\section{Minimum number of transfers in a hard-mask stack}

A spacer line of width $w$ is taken to stand safely up to a height $Aw$, where $A$ is its mechanical aspect-ratio limit. The line is to define a silicon fin of depth $D>Aw$. Each etch transfer has selectivity $S$ and fractional overetch $o$, with $S>1+o$. The number $N$ of transfers must then satisfy
\begin{equation}
N\ \ge\ \frac{\ln\!\left[D/(Aw)\right]}{\ln\!\left[S/(1+o)\right]} .
\label{eq:bound}
\end{equation}
A stack with a single hard-mask layer contains the whole mechanism. It is solved first and then compared with the general statement.

\subsection{Premises and conventions}

\begin{itemize}
\item A transfer is the etching of one complete layer through the mask above it. The silicon etch counts as a transfer; the formation of the spacer does not.
\item All lines keep the width $w$. Masks lose height uniformly and lose no width.
\item The selectivity $S$ is the etch rate of the layer being cut divided by the etch rate of its mask. It has the same value in every transfer and for every masking material that is still standing.
\item An etch lasts $1+o$ times as long as is needed to clear the layer. The layer beneath is not etched during this time. The silicon layer has thickness $D$ and rests on a stop layer, so that overetch does not deepen the fin.
\item A transfer succeeds if the mask lasts until the end of the etch. Complete consumption at the final instant is counted as success.
\item The limit $A$ applies to the first mask. The hard-mask lines, together with any residue on them, and the fin are assumed to stand.
\end{itemize}

\subsection{Mask loss in one transfer}

Let a layer of thickness $d$ be etched at the rate $v$. Clearing takes the time $d/v$, and the full etch takes $(1+o)d/v$. The mask recedes at the rate $v/S$, so it loses the height
\begin{equation}
\Delta=\int_0^{(1+o)d/v}\frac{v}{S}\,dt=\frac{(1+o)\,d}{S}=\frac{d}{G},
\qquad G=\frac{S}{1+o}.
\label{eq:loss}
\end{equation}
The number $G$ is the gain of the transfer: a mask of height $m$ can cut a layer of thickness at most $Gm$. The condition $S>1+o$ means $G>1$.

Write $a=Aw$ for the greatest permitted height of the first mask. Without a hard mask, the spacer cuts the silicon directly, and success requires
\begin{equation}
D\le Ga .
\label{eq:one}
\end{equation}

\subsection{The smallest stack: one hard-mask layer}

Now place one hard-mask layer of thickness $b$ between the spacer and the silicon. The first transfer cuts the hard mask, and the second cuts the silicon. The single free variable is $b$.

\paragraph{Spacer residue removed.} Suppose that the remainder of the spacer is stripped after the first transfer without loss of hard mask. The two transfers require $b\le Ga$ and $D\le Gb$. Together they give the window
\begin{equation}
\frac{D}{G}\le b\le Ga,
\qquad
\text{width}=\frac{G^2a-D}{G}.
\label{eq:strip}
\end{equation}
A suitable thickness exists if and only if $D\le G^2a$.

\paragraph{Spacer residue kept.} If the remainder of the spacer stays in place, its height $a-b/G$ adds to the mask for the silicon etch. The total mask height is then
\begin{equation}
m_1=a-\frac{b}{G}+b=a+\left(1-\frac1G\right)b ,
\label{eq:mone}
\end{equation}
and the second transfer requires $D\le Gm_1=Ga+(G-1)b$. For $D>Ga$ the window becomes
\begin{equation}
\frac{D-Ga}{G-1}\le b\le Ga,
\qquad
\text{width}=\frac{G^2a-D}{G-1}.
\label{eq:keep}
\end{equation}
This window is wider than that of Eq.~(\ref{eq:strip}) whenever $D<G^2a$, because $G-1<G$. Both windows close at the same depth, $D=G^2a$. The residue therefore relaxes the choice of $b$ but does not increase the greatest depth. The reason is that the greatest depth requires $b=Ga$, and at this thickness the spacer is used up and leaves no residue.

\paragraph{The balanced thickness.} With the residue removed, define the load of a transfer as the fraction of the mask height that it consumes:
\begin{equation}
u_1=\frac{b}{Ga},\qquad u_2=\frac{D}{Gb},\qquad
u_1u_2=\frac{D}{G^2a}.
\label{eq:loads}
\end{equation}
The product does not depend on $b$. Hence the larger load is at least the square root of the product, and it attains this value when the loads are equal:
\begin{equation}
b_*=\sqrt{aD},\qquad u_*=\frac1G\sqrt{\frac{D}{a}} .
\label{eq:balanced}
\end{equation}
The condition $u_*\le1$ is again $D\le G^2a$.

\subsection{Numbers for a model fin}

Take a spacer of width $w=10$~nm and a silicon layer of thickness $D=200$~nm. The model parameters are an assumed aspect-ratio limit $A=3$, an assumed selectivity $S=5$ and an assumed overetch $o=0.25$. All results below belong to this model. The spacer height is at most $a=30$~nm, and the gain is $G=4$.

One transfer reaches at most $Ga=120$~nm, which is less than $D$. Two transfers reach at most $G^2a=480$~nm, which exceeds $D$. The minimum is therefore two transfers.

With the residue removed, the hard-mask thickness may lie between 50~nm and 120~nm. With the residue kept, the lower edge falls to 26.7~nm. At this edge the spacer residue has a height of 23.3~nm, and together with the hard mask it supplies the 50~nm that the silicon etch consumes.

The balanced thickness is $b_*=77.5$~nm. The first transfer then consumes 19.4~nm of the spacer, and the second consumes 50~nm of the hard mask. Each loss is the fraction $u_*=0.645$ of the respective mask height.

Compared with removing the spacer residue, keeping it lowers the smallest usable hard-mask thickness, but the advantage shrinks as the silicon layer becomes thicker. The plot shows the edges of both windows and the balanced thickness against $D$, with $w=10$~nm, $A=3$, $S=5$ and $o=0.25$ held fixed. All three curves meet the common upper edge $Ga$ at $D=G^2a=480$~nm, where both windows close.

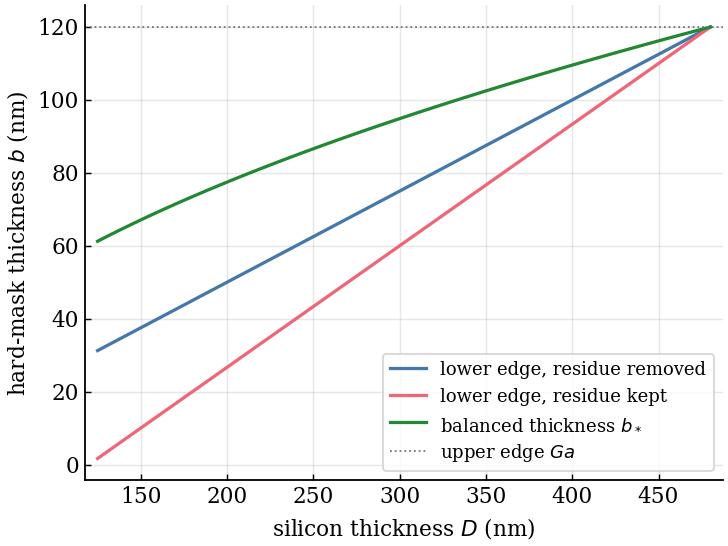

\subsection{Comparison with the general statement}

Consider $N$ transfers through layers of thickness $h_1,\dots,h_N$, with $h_N=D$. Let $m_{k}$ be the total mask height available after transfer $k$, and let $m_0\le a$ be the height of the first mask. Equation~(\ref{eq:loss}) requires $h_k\le Gm_{k-1}$. Any stripping of residue can only lower the total mask height, so for $k<N$
\begin{equation}
m_k\le m_{k-1}-\frac{h_k}{G}+h_k
=m_{k-1}+\left(1-\frac1G\right)h_k
\le Gm_{k-1}.
\label{eq:induction}
\end{equation}
The last step uses $h_k\le Gm_{k-1}$ and $G>1$. Repeated application gives $m_{N-1}\le G^{N-1}a$, and the final transfer gives
\begin{equation}
D\le Gm_{N-1}\le G^N a=\left(\frac{S}{1+o}\right)^{\!N}Aw .
\label{eq:depth}
\end{equation}
Taking logarithms and dividing by $\ln G>0$ yields Eq.~(\ref{eq:bound}).

The condition is also sufficient under the stated premises. Choose $m_0=a$, remove each residue, and let the layer thicknesses form the geometric sequence
\begin{equation}
h_k=a\,q^k,\qquad q=\left(\frac{D}{a}\right)^{1/N},
\qquad k=1,\dots,N .
\label{eq:geometric}
\end{equation}
Every transfer then has the load $q/G$, which is at most 1 when Eq.~(\ref{eq:depth}) holds. The minimum number of transfers is consequently
\begin{equation}
N_{\min}=\left\lceil\frac{\ln[D/(Aw)]}{\ln[S/(1+o)]}\right\rceil ,
\label{eq:ceiling}
\end{equation}
where the brackets denote rounding up to an integer.

For $N=1$, Eq.~(\ref{eq:depth}) is Eq.~(\ref{eq:one}). For $N=2$, it is the closing condition of both windows, and Eq.~(\ref{eq:geometric}) gives $h_1=\sqrt{aD}$, the balanced thickness of Eq.~(\ref{eq:balanced}).  For the model fin, the right-hand side of Eq.~(\ref{eq:bound}) is 1.37, which rounds up to 2.

\begin{center}
\begin{tabular}{ccc}
\hline
$N$ & greatest depth $G^Na$ (nm) & load $q/G$ for the model fin\\
\hline
1 & 120 & 1.67\\
2 & 480 & 0.645\\
3 & 1920 & 0.471\\
\hline
\end{tabular}
\end{center}

The load in the first row exceeds 1, so the spacer would be consumed before the silicon etch ends. The loads in the other two rows are below 1.

\subsection{Consequences for overetch and stability}

\paragraph{Overetch can add a transfer.} Solving $D=G^2a$ for the overetch gives the greatest value that two transfers allow:
\begin{equation}
o_{\max}=S\sqrt{\frac{Aw}{D}}-1 .
\label{eq:omax}
\end{equation}
For the model fin, $o_{\max}=0.936$. Now let the silicon layer be 600~nm thick, with all other parameters unchanged. Setting $o=0$ would give a two-transfer limit of $S^2a=750$~nm, which suffices. With the assumed overetch the limit is 480~nm, which does not. Three transfers are then needed. The sequence in Eq.~(\ref{eq:geometric}) gives hard-mask thicknesses of 81.4~nm and 221~nm, and every transfer has the load 0.679.

\paragraph{The total mask must be allowed to stand taller.} The silicon etch requires a mask of total height at least $D/G$. For the original model fin this is 50~nm, an aspect ratio of 5, which exceeds the limit $A=3$ of the spacer. If the total mask height before the silicon etch were also restricted to $Aw$, then
\begin{equation}
D\le GAw
\label{eq:stability}
\end{equation}
would hold for every $N$, and additional transfers would not increase the greatest depth. The gain in depth from a hard-mask stack thus rests on the premise that the total mask, hard mask plus any residue, is stable at aspect ratios above $A$.

\paragraph{A gain above 1 is required.} If $G\le1$, the middle expression in Eq.~(\ref{eq:induction}) is at most $m_{k-1}$. No added layer then increases the available mask height, and $D\le Gm_{N-1}\le Ga\le Aw$. This contradicts $D>Aw$, so no number of transfers reaches the required depth.